# Oxygen pressure laws for volatile metal oxides

A solid oxide $\mathrm{MO}_a$ loses metal to the gas as molecules $(\mathrm{MO}_b)_m$. Here $a$ and $b$ count oxygen atoms per metal atom in the solid and in the vapour, and $m$ counts metal atoms per vapour molecule. The goal is the exponent $\nu$ in $p_v\propto p_{\mathrm{O_2}}^{\,\nu}$, where $p_v$ is the equilibrium partial pressure of that molecule. Cover the text below each **Predict** prompt until you have an answer.

## Premises

1. The temperature $T$ is fixed, and solid, vapour and oxygen are in equilibrium.
2. The solid is pure $\mathrm{MO}_a$ of fixed composition, and it remains the solid present at every oxygen pressure that is compared.
3. The molar chemical potential $\mu_s$ of the solid depends on $T$ alone. Its change with pressure is set to zero.
4. The gas is an ideal mixture, so each species has the chemical potential it would have alone at its partial pressure.
5. A reservoir holds the partial pressure $p_{\mathrm{O_2}}$ at its chosen value.

The standard pressure is $p^\circ=$ 10⁵ Pa, and $R$ is the gas constant.

## Step 1: balance the reaction

**Predict:** how many $\mathrm{O_2}$ molecules are needed to make one molecule $(\mathrm{MO}_b)_m$ from the solid?

One vapour molecule contains $m$ metal atoms, so it uses $m$ formula units of solid. Let it also use $\nu$ molecules of $\mathrm{O_2}$. The oxygen atoms balance when

$$
ma+2\nu=mb ,
$$

which gives

$$
\nu=\frac{m(b-a)}{2}.
$$

The reaction is therefore

$$
m\,\mathrm{MO}_a(\mathrm{s})+\frac{m(b-a)}{2}\,\mathrm{O_2}(\mathrm{g})\;\rightleftharpoons\;(\mathrm{MO}_b)_m(\mathrm{g}).
$$

If $b<a$, then $\nu$ is negative and the reaction releases oxygen.

## Step 2: find the equilibrium condition

Let the reaction advance by $d\xi$ moles at fixed temperature and total pressure. The amount of vapour changes by $d\xi$, that of solid by $-m\,d\xi$, and that of oxygen by $-\nu\,d\xi$. The Gibbs energy of the reacting system changes by

$$
dG=\left(\mu_v-m\mu_s-\nu\mu_{\mathrm{O_2}}\right)d\xi .
$$

**Predict:** what must the bracket equal at equilibrium?

Both signs of $d\xi$ are possible while all three substances are present. If the bracket were not zero, one of the two directions would lower $G$, and the state would not be a minimum. Hence

$$
\mu_v=m\mu_s+\nu\mu_{\mathrm{O_2}} .
$$

The reservoir fixes the value of $\mu_{\mathrm{O_2}}$ in this condition.

## Step 3: bring in the pressures

For an ideal gas at fixed $T$, the molar volume is $RT/p$, and $d\mu=(RT/p)\,dp$. Integration from $p^\circ$ to the partial pressure $p_i$ gives

$$
\mu_i=\mu_i^\circ+\int_{p^\circ}^{p_i}\frac{RT}{p}\,dp
=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.
$$

The solid contributes no such logarithm, by premise 3. Insert the two gas potentials into the equilibrium condition:

$$
\mu_v^\circ+RT\ln\frac{p_v}{p^\circ}
=m\mu_s+\nu\mu_{\mathrm{O_2}}^\circ+\nu RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.
$$

Collect the terms that depend on temperature alone in the standard reaction Gibbs energy, counted per mole of vapour molecules:

$$
\Delta G^\circ=\mu_v^\circ-m\mu_s-\nu\mu_{\mathrm{O_2}}^\circ .
$$

Division by $RT$ then gives

$$
\ln\frac{p_v}{p^\circ}
=-\frac{\Delta G^\circ}{RT}+\nu\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.
$$

**Predict:** what does this straight line in the logarithms become after exponentiation?

With $K=\exp[-\Delta G^\circ/(RT)]$, the pressure law is

$$
\boxed{\;p_v=p^\circ K\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{m(b-a)/2}\;}
$$

Since $K$ is constant at fixed temperature,

$$
\frac{d\ln p_v}{d\ln p_{\mathrm{O_2}}}=\frac{m(b-a)}{2}.
$$

The sign of $b-a$ decides the trend. A vapour richer in oxygen than the solid gains pressure as $p_{\mathrm{O_2}}$ rises, a poorer one loses pressure, and one with $b=a$ keeps its pressure.

## Step 4: read off exponents

**Predict:** fill in the last column before you read it.

| Solid | Vapour molecule | $m$ | $b-a$ | Exponent |
|---|---|---|---|---|
| $\mathrm{RuO_2}$ | $\mathrm{RuO_3}$ | 1 | 1 | 1/2 |
| $\mathrm{RuO_2}$ | $\mathrm{RuO_4}$ | 1 | 2 | 1 |
| $\mathrm{WO_2}$ | $\mathrm{WO_3}$ | 1 | 1 | 1/2 |
| $\mathrm{WO_2}$ | $(\mathrm{WO_3})_3$ | 3 | 1 | 3/2 |
| $\mathrm{WO_3}$ | $(\mathrm{WO_3})_3$ | 3 | 0 | 0 |

For the two ruthenium oxides over the same solid, division of the pressure laws gives

$$
\frac{p_{\mathrm{RuO_4}}}{p_{\mathrm{RuO_3}}}
\propto\frac{p_{\mathrm{O_2}}^{\,1}}{p_{\mathrm{O_2}}^{\,1/2}}
=p_{\mathrm{O_2}}^{\,1/2}.
$$

The gas reaction $\mathrm{RuO_3}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{RuO_4}$ gives the same exponent, because one molecule of $\mathrm{RuO_4}$ takes up half a molecule of $\mathrm{O_2}$.

## Step 5: check the trimer by a second route

**Predict:** if the monomer pressure over $\mathrm{WO_2}$ varies as $p_{\mathrm{O_2}}^{1/2}$, how must the trimer pressure vary?

The gas equilibrium $3\,\mathrm{WO_3}\rightleftharpoons(\mathrm{WO_3})_3$ involves no $\mathrm{O_2}$. The steps above, applied to this reaction, give $p_3\propto p_1^3$ at fixed temperature, where $p_1$ and $p_3$ are the monomer and trimer pressures. Therefore

$$
p_3\propto\left(p_{\mathrm{O_2}}^{1/2}\right)^3=p_{\mathrm{O_2}}^{3/2},
$$

in agreement with the table. The factor $m$ in the exponent comes from joining $m$ units, each with its own oxygen demand.

## Step 6: add up the metal in the gas

For removal of metal, count metal atoms. If the monomer and trimer of $\mathrm{WO_3}$ are the tungsten species included, the ideal gas law gives a tungsten atom density $(p_1+3p_3)/(k_BT)$, where $k_B$ is the Boltzmann constant.

**Predict:** does this density follow a single power of $p_{\mathrm{O_2}}$?

Differentiate, using $dp_1/d\ln p_{\mathrm{O_2}}=\tfrac12p_1$ and $dp_3/d\ln p_{\mathrm{O_2}}=\tfrac32p_3$:

$$
\frac{d\ln(p_1+3p_3)}{d\ln p_{\mathrm{O_2}}}
=\frac{\tfrac12\,p_1+\tfrac32\,(3p_3)}{p_1+3p_3}.
$$

This is the mean of the two exponents, weighted by the metal each species carries. It lies between 1/2 and 3/2. Because $p_3/p_1\propto p_{\mathrm{O_2}}$, the weight moves towards the trimer as the oxygen pressure rises, so the sum does not follow a single power.

The oxygen pressure $p_{\mathrm{O_2}}$ is varied in the figure at fixed temperature over solid $\mathrm{WO_2}$, in units of the pressure $p_\times$ at which monomer and trimer carry equal amounts of tungsten. The curves show $p_1$, $3p_3$ and their sum, each divided by the monomer pressure at $p_\times$. On the logarithmic axes the sum follows the monomer line of slope 1/2 well below $p_\times$ and bends over to the trimer line of slope 3/2 well above it.

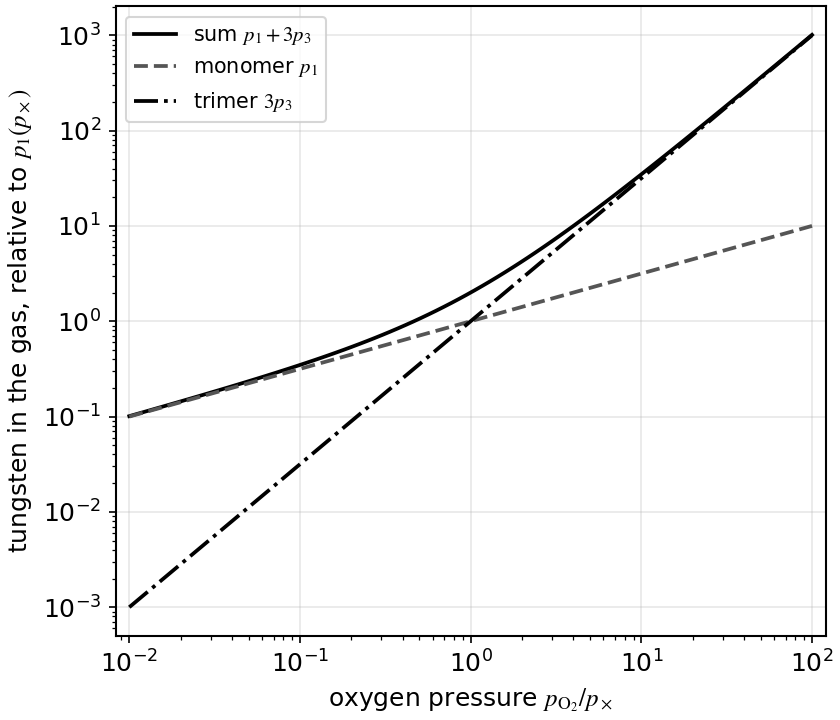

## Numerical illustration: the $\mathrm{WO_3}$ trimer over $\mathrm{WO_2}$

Take a model of the reaction

$$
3\,\mathrm{WO_2}(\mathrm{s})+\tfrac32\,\mathrm{O_2}(\mathrm{g})\rightleftharpoons(\mathrm{WO_3})_3(\mathrm{g})
$$

at 1200 K, with an assumed $\Delta G^\circ$ of −300 kJ per mole of trimer. A reservoir sets the oxygen pressure first to 2 × 10⁻¹¹ Pa and then to 8 × 10⁻¹¹ Pa. The model assumes that $\mathrm{WO_2}$ remains the solid present at both settings.

**Predict:** the oxygen pressure rises by a factor of 4. By what factor does the trimer pressure rise?

For the first setting, the two terms of the logarithmic law are

- $-\Delta G^\circ/(RT)=$ 30.07
- $\tfrac32\ln(p_{\mathrm{O_2}}/p^\circ)=$ −54.22

Their sum is $\ln(p_3/p^\circ)=$ −24.15, so the trimer pressure is 3.24 × 10⁻⁶ Pa. The same calculation at the second setting gives 2.59 × 10⁻⁵ Pa.

The trimer pressure has risen by a factor of 8, which is the oxygen factor raised to the power 3/2. This factor does not depend on the assumed $\Delta G^\circ$, because $K$ cancels from the ratio. The two absolute pressures do depend on it and belong to the model.

The numbers also show what the reservoir does. Forming the trimer vapour at the first setting consumes an amount of $\mathrm{O_2}$ that would exert $\tfrac32p_3=$ 4.85 × 10⁻⁶ Pa in the same volume at the same temperature. This exceeds the free oxygen pressure of 2 × 10⁻¹¹ Pa, so the free oxygen in that volume could not supply the reaction. The reservoir must deliver oxygen while the vapour forms, and the pressure in the law is the one it maintains at equilibrium.